Dear colleague,

The exchange energy of a spin-polarised electron gas is fixed by that of the unpolarised gas and one function of the polarisation. Here are the conventions you need to read that statement.

I use Hartree atomic units, ħ = mₑ = e²/(4πε₀) = 1, so lengths are in bohr and energies in hartree (1 hartree = 27.211 eV). The electrons are nonrelativistic, and each has spin σ = ↑ or ↓ along one axis common to all space. From the spin densities n↑ and n↓ I define the density n, the polarisation ζ and the radius rₛ by

n = n↑ + n↓ = 3/(4πrₛ³),   ζ = (n↑ − n↓)/n.

Then 2n↑ = n(1 + ζ) and 2n↓ = n(1 − ζ), with −1 ≤ ζ ≤ 1.

The Kohn–Sham determinant is the Slater determinant of lowest kinetic energy among those with the given n↑ and n↓. The exchange energy Eₓ[n↑, n↓] is the expectation value of the Coulomb repulsion in this determinant, minus the Hartree energy ½∬ n(r)n(r′)/|r − r′| d³r d³r′. For the unpolarised functional I write Eₓ⁰[n] = Eₓ[n/2, n/2]. A uniform gas is neutralised by a uniform positive background and taken in the limit of large volume. Its exchange energy per electron is εₓ(rₛ, ζ), and k_F = (3π²n)^(1/3) is the Fermi wave number it would have at ζ = 0.

The results to be proved are the spin-scaling relation

Eₓ[n↑, n↓] = ½ (Eₓ⁰[2n↑] + Eₓ⁰[2n↓]),   (1)

and, for the uniform gas,

εₓ(rₛ, ζ) = εₓ(rₛ, 0) g(ζ),   g(ζ) = ½ [(1 + ζ)^(4/3) + (1 − ζ)^(4/3)],   (2)

with εₓ(rₛ, 0) = −3k_F/(4π). Equation (2) is equivalent to

εₓ(rₛ, ζ) = εₓ(rₛ, 0) + [εₓ(rₛ, 1) − εₓ(rₛ, 0)] f(ζ),   (3)

f(ζ) = [(1 + ζ)^(4/3) + (1 − ζ)^(4/3) − 2]/(2^(4/3) − 2),   (4)

with εₓ(rₛ, 1) = 2^(1/3) εₓ(rₛ, 0).

First route: scaling the functional in real space

Take a determinant with orthonormal occupied orbitals φ_iσ(r) for each spin. Its Coulomb energy is the Hartree energy minus half the sum of the exchange integrals over all ordered pairs of occupied spin orbitals, where the pairing of an orbital with itself is included in both terms. Each exchange integral contains the overlap of the two spin functions, which is 1 for equal spins and 0 for opposite spins. With the density matrix γ_σ(r, r′) = Σ_i φ_iσ(r) φ_iσ*(r′), the surviving terms add up to

Eₓ = −½ Σ_σ ∬ |γ_σ(r, r′)|²/|r − r′| d³r d³r′.   (5)

To turn this sum over spins into a statement about densities, I must show that γ↑ does not depend on n↓. The kinetic energy is the sum of an up part and a down part. The constraint that the up orbitals give n↑ does not involve the down orbitals, and conversely, and orbitals of opposite spin are orthogonal through their spin functions. The minimisation that defines the determinant therefore splits into two separate problems of the same form. I assume that each has a unique minimising density matrix. Then γ↑ is a functional of n↑, and γ↓ is the same functional of n↓, so that

Eₓ[n↑, n↓] = X[n↑] + X[n↓],

with one functional X for both spins.

Now put the same density ρ into both channels. This is an unpolarised system of total density 2ρ, so Eₓ⁰[2ρ] = 2X[ρ]. Using X[ρ] = ½Eₓ⁰[2ρ] once with ρ = n↑ and once with ρ = n↓ gives (1). In words, each spin channel has half the exchange energy of an unpolarised system in which its orbitals are doubly occupied.

The density dependence follows from a second scaling, this time of lengths. Replace every orbital φ(r) by λ^(3/2) φ(λr), with λ > 0. The orbitals stay orthonormal and the density becomes λ³n(λr). The kinetic energy of every determinant is multiplied by λ², so the minimising determinant goes into the minimising determinant of the new density. Changing variables to λr and λr′ in (5) shows that Eₓ is multiplied by λ, while the number of electrons is unchanged. In a uniform unpolarised gas, then, multiplying the density by λ³ multiplies the exchange energy per electron by λ. That energy is proportional to n^(1/3), and the exchange energy per volume is

n εₓ(rₛ, 0) = −C n^(4/3),   (6)

where C is a constant, positive because (5) is negative.

Apply (1) to a unit volume of the polarised gas, with (6) for each of the two unpolarised systems:

n εₓ(rₛ, ζ) = −½ C [(2n↑)^(4/3) + (2n↓)^(4/3)]
= −C n^(4/3) · ½ [(1 + ζ)^(4/3) + (1 − ζ)^(4/3)].

Dividing by n gives (2), whatever the value of C. At full polarisation g(1) = ½ · 2^(4/3) = 2^(1/3), so εₓ(rₛ, 1) = 2^(1/3) εₓ(rₛ, 0). The fraction of the change from ζ = 0 to ζ = 1 that has been reached at a given ζ is

[εₓ(rₛ, ζ) − εₓ(rₛ, 0)]/[εₓ(rₛ, 1) − εₓ(rₛ, 0)] = [g(ζ) − 1]/(2^(1/3) − 1).

The radius rₛ has cancelled. Multiplying numerator and denominator by 2 gives (4), and solving for εₓ(rₛ, ζ) gives (3).

The constant C comes from one integral in the unpolarised gas. Plane waves filling the sphere k < k_F have the lowest kinetic energy of all unpolarised determinants and give a uniform density, so they form the Kohn–Sham determinant. With s = |r − r′| and x = k_F s, the angular integration over the sphere leaves, for either spin,

γ(s) = [1/(2π²s)] ∫ k sin(ks) dk = (3n/2) j₁(x)/x,

where k runs from 0 to k_F. The spherical Bessel functions are j₀(x) = (sin x)/x and j₁(x) = (sin x)/x² − (cos x)/x. The two spins contribute equally to (5), whose value per volume becomes

n εₓ(rₛ, 0) = −∫ 4πs γ(s)² ds = −(9πn²/k_F²) ∫ [j₁(x)²/x] dx,

with both integrals from 0 to ∞. From j₀′ = −j₁ and j₁′ = j₀ − 2j₁/x you find

d(j₀² + j₁²)/dx = −4j₁²/x.

Since j₀² + j₁² is 1 at the origin and vanishes at infinity, the last integral is 1/4. With n = k_F³/(3π²) and k_F = (9π/4)^(1/3)/rₛ,

εₓ(rₛ, 0) = −9πn/(4k_F²) = −3k_F/(4π) = −0.4582/rₛ,   (7)

and C = (3/4)(3/π)^(1/3) = 0.7386.

Second route: counting pairs in momentum space

This time I start from the polarised gas itself and use neither (1) nor any scaling argument. Put N electrons in a periodic box of volume V, with the plane waves of spin σ filled up to a wave number k_σ. There is one state of each spin per volume (2π)³/V of wave-vector space, so n_σ = k_σ³/(6π²) and

k↑ = k_F (1 + ζ)^(1/3),   k↓ = k_F (1 − ζ)^(1/3).   (8)

Let c†(k, σ) create an electron of wave vector k and spin σ, and let c(k, σ) remove it. The repulsion is the operator

W = ½ Σ [v(q)/V] c†(k + q, σ) c†(p − q, σ′) c(p, σ′) c(k, σ),

summed over the wave vectors k, p, q and both spin labels. To give the q = 0 term a meaning, I take v(q) = 4π/(q² + κ²), the Fourier transform of exp(−κs)/s, and let V → ∞ at fixed density before κ → 0. The q = 0 term is 2πN(N − 1)/(κ²V), and the Hartree energy is 2πN²/(κ²V). Their difference per electron, −2π/(κ²V), vanishes in the first limit. The exchange energy is thus the expectation value of the terms with q ≠ 0, in which v(q) becomes 4π/q².

A term contributes if the two creation operators refill the two states just emptied. For q ≠ 0 the state (k + q, σ) differs from (k, σ), so it has to be (p, σ′). This requires p = k + q and σ′ = σ, and then (p − q, σ′) is the other emptied state, (k, σ). One anticommutation turns the operator product into minus the product of the occupation numbers of (k + q, σ) and (k, σ). Replacing each sum over wave vectors by V∫d³k/(2π)³, I obtain

Eₓ/V = −½ Σ_σ [1/(2π)⁶] ∫ (4π/q²) Ω_σ(q) d³q.   (9)

Here Ω_σ(q) is the volume of the set of k for which both k and k + q lie inside the Fermi sphere of spin σ.

That set is the lens common to two spheres of radius k_σ whose centres are a distance q apart. It is empty for q > 2k_σ. For smaller q it consists of two equal caps. Slice one cap into discs of area π(k_σ² − z²), with z running from q/2 to k_σ. With u = q/(2k_σ),

Ω_σ(q) = 2π ∫ (k_σ² − z²) dz = (4π/3) k_σ³ (1 − 3u/2 + u³/2).

In (9) the factor 4πq² from d³q cancels the 1/q² of the interaction. What remains is the integral of Ω_σ over q from 0 to 2k_σ, that is, over u from 0 to 1:

∫ Ω_σ dq = 2k_σ (4π/3) k_σ³ (1 − 3/4 + 1/8) = π k_σ⁴.

The prefactor is −½ (4π)²/(2π)⁶ = −1/(8π⁴), so

Eₓ/V = −(k↑⁴ + k↓⁴)/(8π³).   (10)

Insert (8) and divide by n = k_F³/(3π²):

εₓ(rₛ, ζ) = −[3k_F/(8π)] [(1 + ζ)^(4/3) + (1 − ζ)^(4/3)].

This is (2), with the same constant as in (7). The square bracket with the two powers grows by the factor 2^(1/3) from ζ = 0 to ζ = 1, which gives εₓ(rₛ, 1) = 2^(1/3) εₓ(rₛ, 0). Subtracting the value at ζ = 0 and dividing by the difference of the two end values gives (3) and (4).

Spin scaling now appears as a consequence. An unpolarised gas of density 2n_σ has the Fermi wave number k_σ, and by (10) its exchange energy per volume is −2k_σ⁴/(8π³). The average of this quantity over σ = ↑ and ↓ is (10) again, which is (1) for uniform densities.

What each route assumes

The first route takes its premises in stages. For (1) it needs a single determinant with a common spin axis and a whole number of electrons in each channel, a kinetic energy and an interaction that do not depend on spin, and a unique minimising density matrix. It uses neither uniformity nor the form of the interaction. You may therefore apply (1) to inhomogeneous densities, and to a screened or range-separated interaction, provided the same interaction stands on both sides.

For (2) it adds uniformity and the fact that 1/s is multiplied by λ when lengths are divided by λ. This fact is the source of the exponent 4/3. With an interaction 1/s^β, where 0 < β < 3 keeps the exchange integral finite, the same argument multiplies Eₓ by λ^β and gives the exponent 1 + β/3. Relation (1) would survive that change, and the function (4) would not. The explicit plane waves enter at the last stage, to fix C, which f does not contain.

The second route assumes a uniform gas from the start, two filled Fermi spheres with fixed populations, the transform 4π/q², and the stated order of limits. Its energy is the term of first order in the interaction about that state. It needs no functional of the density and no uniqueness premise for general densities. It delivers the constant and the ζ dependence together, and it establishes (1) for the uniform gas without reaching other densities. Both routes evaluate the repulsion in one determinant, so their result concerns exchange and does not determine the correlation energy.

To use (2) in an inhomogeneous system you need a further premise, that of the local spin density (LSD) approximation: each volume element is assigned the exchange energy of a uniform gas with the local n↑ and n↓. This gives

Eₓ(LSD) = ∫ n εₓ(rₛ, ζ) d³r = −2^(1/3) C ∫ (n↑^(4/3) + n↓^(4/3)) d³r.   (11)

On the first route it is enough to assume locality for the unpolarised functional, since (1) then forces (11). On the second route locality has to be assumed for the two spin densities together.

The hydrogen atom shows that locality is a separate premise. Its ground state has n↑ = exp(−2r)/π and n↓ = 0. With one orbital, |γ↑(r, r′)|² = n(r)n(r′), so (5) is minus the Hartree energy. By Gauss's law the potential of this density is U(r) = [1 − (1 + r) exp(−2r)]/r, and

Eₓ = −½ ∫ nU d³r = −2 (1/4 − 1/16 − 1/32) = −5/16 hartree.

For the same density ∫ n^(4/3) d³r = (27/64) π^(−1/3), so (11) gives −0.268 hartree, or 85.8 percent of that value. The functionals (5) and (11) both obey (1), yet they differ.

The shape of f and the exchange potentials

Under the uniform-gas premises the odd powers of ζ cancel in the binomial expansion of g:

g(ζ) = 1 + (2/9)ζ² + (5/243)ζ⁴ + …

The coefficient of ζ^ν, for positive even ν, is the binomial coefficient of 4/3 over ν. Of the ν factors in its numerator all but the first two are negative, so it is positive. The series converges at ζ = 1 because the exponent 4/3 is positive. Hence f is a series in ζ² with positive coefficients whose sum is f(1) = 1. Keeping the first term gives a lower bound, and replacing every power by ζ² gives an upper bound:

aζ² ≤ f(ζ) ≤ ζ²,   a = 2/[9(2^(1/3) − 1)] = 0.8550.   (12)

The curvature at the origin is f″(0) = 2a = 1.710. Since f rises with |ζ| and εₓ(rₛ, 1) − εₓ(rₛ, 0) is negative, polarising the gas at fixed density lowers its exchange energy.

The plot below shows f, which is even in ζ and the same for every rₛ, between the two bounds of (12). The lower bound follows f closely at small polarisation, as at the marked ζ = 0.304 of the iron model treated below, but reaches only 0.8550 at ζ = 1. There f meets the upper bound instead.

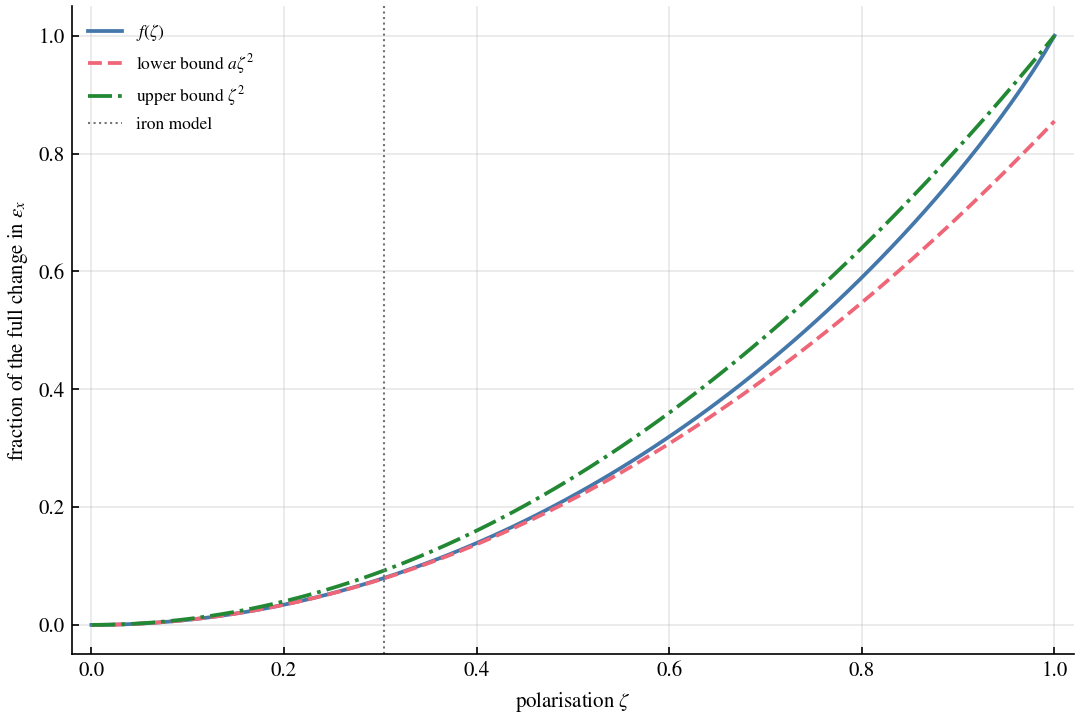

The exchange potential of spin σ is the derivative of (10) with respect to n_σ. With dn_σ/dk_σ = k_σ²/(2π²) it is vₓ,σ = −k_σ/π, so the two potentials are split by

Δ = vₓ,↓ − vₓ,↑ = (k_F/π) [(1 + ζ)^(1/3) − (1 − ζ)^(1/3)].   (13)

For ζ > 0 the majority spin has the deeper potential. At fixed n, a change dζ moves the density n dζ/2 from the down channel to the up channel, so ∂εₓ/∂ζ = −Δ/2.

A model of the d shell of bcc iron

I take the compiled spin moment of bcc iron, 2.13 μB per atom (Ekholm 2018). The rest is an assumed model: 7 d electrons per atom carry the whole moment, each contributes ±1 μB, and they form a uniform gas with an assumed rₛ = 1.0 bohr. The numbers below belong to this model. The polarisation is an input, fixed by the moment and the electron count, and no energy is minimised with respect to it:

ζ = 2.13/7 = 0.304.

From k_F = 1.919 bohr⁻¹, equation (8) gives k↑ = 2.097 bohr⁻¹ and k↓ = 1.701 bohr⁻¹. The two end values of the exchange energy per electron are

εₓ(rₛ, 0) = −12.47 eV,   εₓ(rₛ, 1) = −15.71 eV.

Equation (4) gives f = 0.0799, between the bounds 0.0792 and 0.0926 of (12). Equation (3) then gives εₓ(rₛ, ζ) = −12.73 eV, and (10) divided by n gives the same −12.73 eV. The change caused by polarisation is

δεₓ = εₓ(rₛ, ζ) − εₓ(rₛ, 0) = −0.259 eV per electron,

or −1.81 eV per atom. This is 2.08 percent of the unpolarised exchange energy, a fraction that does not depend on the assumed rₛ. The quadratic term aζ² falls short of f by 0.88 percent at this polarisation. By (13) the exchange potentials of the model are split by Δ = 3.43 eV, and both Δ and δεₓ vary as 1/rₛ if you choose another density.

At the polarisation of this model, with the electron count and density held fixed, the sensitivity of the energy is d ln|δεₓ|/d ln ζ = ζΔ/(2|δεₓ|) = 2.02. To first order, a small relative change of the moment from 2.13 μB therefore produces about twice that relative change in the exchange energy gained by polarisation.